Appendix: The end correction to the drift resistance of an off-axis anisotropic pillar

1. Two resistivities and the assumption between them

A uniform ohmic drift region has conductivity σ_c along the crystal's c axis and σ_a in every direction perpendicular to it. Both are positive. The region has length L along z, with flat equipotential contacts at z = 0 and z = L. The z axis makes the angle t with the c axis, and x is the direction perpendicular to z in the plane that contains both axes. With c = (sin t, cos t) in the order (x, z), rotation of the diagonal tensor gives

σ_xx = σ_c sin²t + σ_a cos²t
σ_zz = σ_c cos²t + σ_a sin²t
σ_xz = (σ_c − σ_a) sin t cos t.

The third direction y is perpendicular to c, so σ_xy = σ_yz = 0.

In a wide layer, far from its edges, the contacts fix the field: E_x = 0 and J_z = σ_zz E_z. The resistivity is

ρ_w = 1/(σ_c cos²t + σ_a sin²t).

In a narrow pillar with insulated side faces, the side faces fix the current: J_x = 0 and E_z = ρ_zz J_z, where ρ is the inverse of σ. The resistivity is

ρ_p = cos²t/σ_c + sin²t/σ_a.

Multiplying ρ_p by σ_zz gives the ratio of the two:

ρ_p/ρ_w = 1 + κ, with κ = sin²t cos²t (σ_a − σ_c)²/(σ_a σ_c).

The assumption examined here is that the pillar is infinitely narrow, w/L → 0, where w is its width along x. It enters at the step "J_x = 0 throughout". A uniform current along z has no divergence and does not cross the side faces, but it requires the transverse field E_x = ρ_xz J_z. At a contact E_x must vanish. For κ > 0 the uniform current therefore violates the contact condition, and the current has to rearrange near both ends. The formula for ρ_p leaves out this rearrangement. The first correction in w/L follows from restoring it.

The pillar has a rectangular cross-section, with width w along x and depth d along y. Its side faces carry no current and have no depletion layer, and its contacts have no resistance of their own. Because σ_xy = σ_yz = 0, a potential that solves the problem in the x–z plane also gives J_y = 0. It thus satisfies the conditions on the remaining two faces, and the problem is two-dimensional.

2. From an anisotropic rectangle to an isotropic parallelogram

Let s = √(σ_a σ_c). The determinant of the in-plane σ is s², and that of the in-plane ρ is 1/s². New coordinates are defined by r′ = M r with M = √s ρ^(1/2), where ρ^(1/2) is the symmetric positive square root. Then det M = 1, so areas are preserved, and M σ Mᵀ = s times the unit matrix. The dissipated power becomes

d ∫ ∇φ·σ∇φ dA = s d ∫ |∇′φ|² dA′.

The conductance is the minimum of this power at unit voltage between the contacts. It is therefore the conductance of an isotropic body of conductivity s whose shape is the image of the rectangle.

That image is a parallelogram. Its contact sides have length A′ = w √(s ρ_xx), and its insulated sides have length L′ = L √(s ρ_zz). Let πν be the angle between a contact and an insulated side. The area A′L′ sin πν equals wL, which gives

sin²πν = 1/(s² ρ_xx ρ_zz).

For a two-by-two inverse, ρ_xx = σ_zz/s² = 1/(s² ρ_w), and ρ_zz = ρ_p. Hence

sin²πν = ρ_w/ρ_p and cot²πν = κ.

The quantity that separates the two resistivities is thus the squared cotangent of the corner angle. Let W = A′ sin πν be the perpendicular distance between the insulated sides. Since W L′ = wL,

L′/W = s ρ_p L/w.

This is s d times the resistance of the pillar in the narrow limit.

3. Resistance at any width

The upper half-plane of a complex variable ζ is mapped onto the parallelogram by the Schwarz–Christoffel formula

dZ/dζ = C ζ^(ν−1) (1 − ζ)^(−ν) (1 − mζ)^(ν−1), 0 < m < 1,

with corners at ζ = 0, 1, 1/m and ∞. The interval from 0 to 1 is one contact. Euler's integral gives its length as

A′ = |C| (π/sin πν) F_ν(m), where F_ν(m) = ₂F₁(ν, 1 − ν; 1; m).

The interval from 1 to 1/m is an insulated side. The substitution v = (1 − mζ)/(1 − m) turns its length into the same integral with 1 − m in place of m. Therefore

L′/A′ = F_ν(1 − m)/F_ν(m).

The same half-plane with the same m is mapped onto a rectangle by setting ν = 1/2. In two dimensions a conformal map preserves resistance, and in the rectangle the current is uniform. The resistance R of the pillar thus obeys

R s d = F_½(1 − m)/F_½(m).

These two equations determine R for every width: the shape fixes m, and m fixes R.

4. The first correction

A narrow pillar corresponds to m → 0. Then F_ν(m) → 1, and the logarithmic expansion of the hypergeometric function gives

F_ν(1 − m) = (sin πν/π) [ln(1/m) − 2γ − ψ(ν) − ψ(1 − ν)] + terms of order m ln m,

where γ is Euler's constant and ψ is the digamma function. Dividing L′/A′ by sin πν yields

L′/W = (1/π) [ln(1/m) − 2γ − ψ(ν) − ψ(1 − ν)].

With ψ(1/2) = −γ − 2 ln 2, the case ν = 1/2 yields

R s d = (1/π) [ln(1/m) + 4 ln 2].

Subtraction removes m:

R = ρ_p L/(w d) − g/(s d),

g = −(1/π) [4 ln 2 + 2γ + ψ(ν) + ψ(1 − ν)].

This is the corrected resistance. Relative to the narrow-pillar value, the correction is −g w/(s ρ_p L), which is linear in w/L. The expression for L′/W shows that m is proportional to exp(−πL′/W) in this limit. The omitted terms, of order m ln m, therefore vanish faster than any power of w/L at fixed conductivities and tilt.

The sign of g follows from the second derivative ψ″(x) = −2 Σ 1/(k + x)³, summed over k = 0, 1, 2, …. It is negative for x > 0, so ψ is concave there, and ψ(ν) + ψ(1 − ν) is less than 2ψ(1/2) unless ν = 1/2. Hence g > 0 for κ > 0: the contacts lower the resistance. For κ = 0 the corner angle is a right angle and g = 0.

The correction does not contain L. Two pillars of equal cross-section and different lengths L₁ and L₂ have the same end term, so

[R(L₂) − R(L₁)] w d/(L₂ − L₁) = ρ_p

up to the terms that vanish faster than any power of w/L. The length difference returns the narrow-pillar resistivity, whereas a single R w d/L does not.

The range of the disturbance follows from the isotropic strip. Away from a contact, the deviation from the uniform field is a sum of harmonic functions with zero normal derivative on the insulated sides. The slowest of them decays as exp(−πZ/W), with Z measured along those sides. Since Z increases by √(s ρ_p) per unit of z, and W = w/√(s ρ_p), the decay length in the pillar is w/(π s ρ_p).

5. Weak anisotropy

Write ν = 1/2 − δ/π with tan δ = √κ. The sum over odd integers in ψ″(1/2) gives ψ″(1/2) = −14 ζ(3), where ζ is Riemann's zeta function. Expansion about ν = 1/2 then gives

g = (14 ζ(3)/π³) κ + terms of order κ².

The coefficient is 0.543. The correction to R is thus proportional to κ, as is the difference between ρ_p and ρ_w. A measure that stays finite as κ → 0 is the fraction of this difference that the contacts remove:

q = (ρ_p − R w d/L)/(ρ_p − ρ_w).

It equals 0 for the narrow pillar and 1 for the wide layer. To first order in w/L,

q = g w/[s L (ρ_p − ρ_w)].

As σ_a → σ_c, both s ρ_w and s ρ_p tend to 1, and q tends to (14 ζ(3)/π³) w/L. The correction to a small effect is then a fixed multiple of w/L, whatever the size of the effect.

6. A check in the pillar's own coordinates

The coefficient can also be obtained without the parallelogram. Let the potential be φ = z/L + χ, with χ = 0 on both contacts. The conductance per unit depth is the minimum over χ of

σ_zz w/L + (2σ_xz/L) ∫ ∂χ/∂x dA + ∫ ∇χ·σ∇χ dA.

The minimising χ is of order σ_xz. To order σ_xz², the off-diagonal part of the last term can therefore be dropped. Expand χ in the functions cos(jπx/w) sin(nπz/L). The linear term is nonzero for j and n both odd, where ∫ ∂χ/∂x dA = −4L/(nπ) per unit amplitude. Each amplitude can be minimised separately. With

Σ 1/(j² + b²) = π tanh(πb/2)/(4b) over odd j,

the result is

1/(R d) = σ_zz w/L − [16 σ_xz²/(π³ √(σ_xx σ_zz))] S(r),

S(r) = Σ tanh(πnr/2)/n³ over odd n, r = (w/L) √(σ_zz/σ_xx).

The double sum behind S is rearranged with the identity

1/[n²(j² + n²r²)] = (1/j²) [1/n² − r²/(j² + n²r²)].

Summation over odd j and n gives

S(r) = π³r/16 − r² S(1/r).

For r → 0, S(1/r) → 7ζ(3)/8. The term linear in r changes σ_zz into σ_zz − σ_xz²/σ_xx = 1/ρ_p, which is the narrow-pillar formula. The quadratic term raises the conductance per unit depth by (14 ζ(3)/π³) σ_xz² r²/√(σ_xx σ_zz). Its ratio to the leading conductance tends to (14 ζ(3)/π³) κ w/L as σ_a → σ_c, in agreement with the weak-anisotropy limit of g.

A square provides a second check. For w = L and t = 45°, the parallelogram has four equal sides, so m = 1/2 and R = 1/(s d). The series agrees to order σ_xz²: at r = 1 the relation for S gives S(1) = π³/32, and the conductance per unit depth is σ_zz − σ_xz²/(2σ_zz), which is the expansion of √(σ_zz² − σ_xz²) = s.

7. The opposite limit

Replacing m by 1 − m inverts both ratios in Section 3. The argument of Section 4 then applies to the conductance of a layer with w/L → ∞:

1/R = w d/(ρ_w L) − g s d.

Here g s d is the conductance lost at the two insulated edges, where the current cannot keep the transverse component that it has in the interior. The same number g thus raises the resistance above the wide-layer value and lowers it below the narrow-pillar value.

8. Size of the correction in a tilted test pillar

The setting is a model pillar of the 4H-SiC kind: a uniaxial n-type semiconductor with its axis tilted by 30° from c. The electron density is assumed to be 10¹⁶ cm⁻³. The mobilities are assumed to be 1000 cm²/(V s) along c and 800 cm²/(V s) perpendicular to it, with σ equal to charge times density times mobility. The assumed dimensions are L = 10 µm, w = 2 µm and d = 2 µm. The results below belong to this model.

The two limiting resistivities are ρ_w = 0.6570 Ω cm and ρ_p = 0.6632 Ω cm, so κ = 0.00937. The corner angle of the parallelogram is πν = 84.47°, and the end coefficient is g = 0.00508.

The narrow-pillar formula gives 16.579 kΩ. The end term is 17.7 Ω, and the corrected resistance is 16.561 kΩ. The relative correction is −0.107 %. The disturbance decays from each contact over 0.670 µm.

Against the difference between the two limiting formulas the correction weighs more. For this pillar that difference is 154 Ω, and the end term removes 11.5 % of it. Using ρ_p without the correction therefore shifts the resistance by 0.107 %, but it shifts the tilt-induced excess over the wide-layer value by 13.0 % of the corrected excess.

The table compares the first correction with the full solution of Section 3. The length, tilt and conductivities are unchanged, and the second and third assumed widths are 5 µm and 10 µm. The entries give the removed fraction q in percent.

w/L | first correction | full solution
0.200 | 11.5 | 11.5
0.500 | 28.7 | 28.6
1 | 57.5 | 52.2

At w = L the linear term removes more of the difference than the full solution does. At the width of the test pillar, the two resistances agree to within one part in a million.

As the pillar widens, the full solution leaves the first correction to the narrow pillar and joins the corrected wide-layer formula of Section 7. The curves give the removed fraction q against w for L = 10 µm and a tilt of 30°, with the conductivities of the test pillar. Between the two limits, the full solution lies below the narrow-pillar line and above the wide-layer curve.

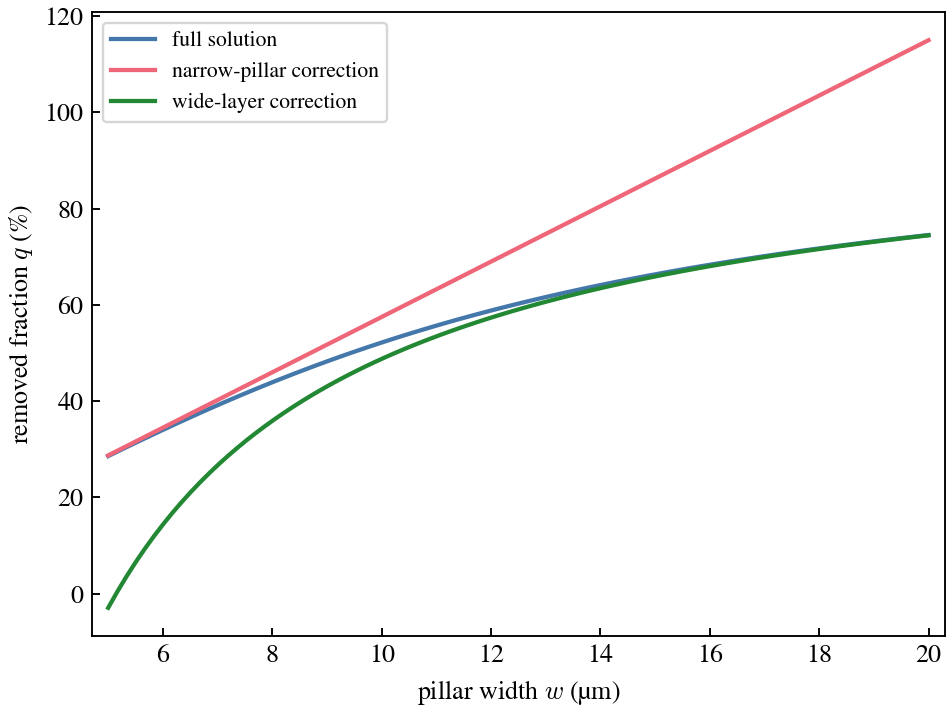

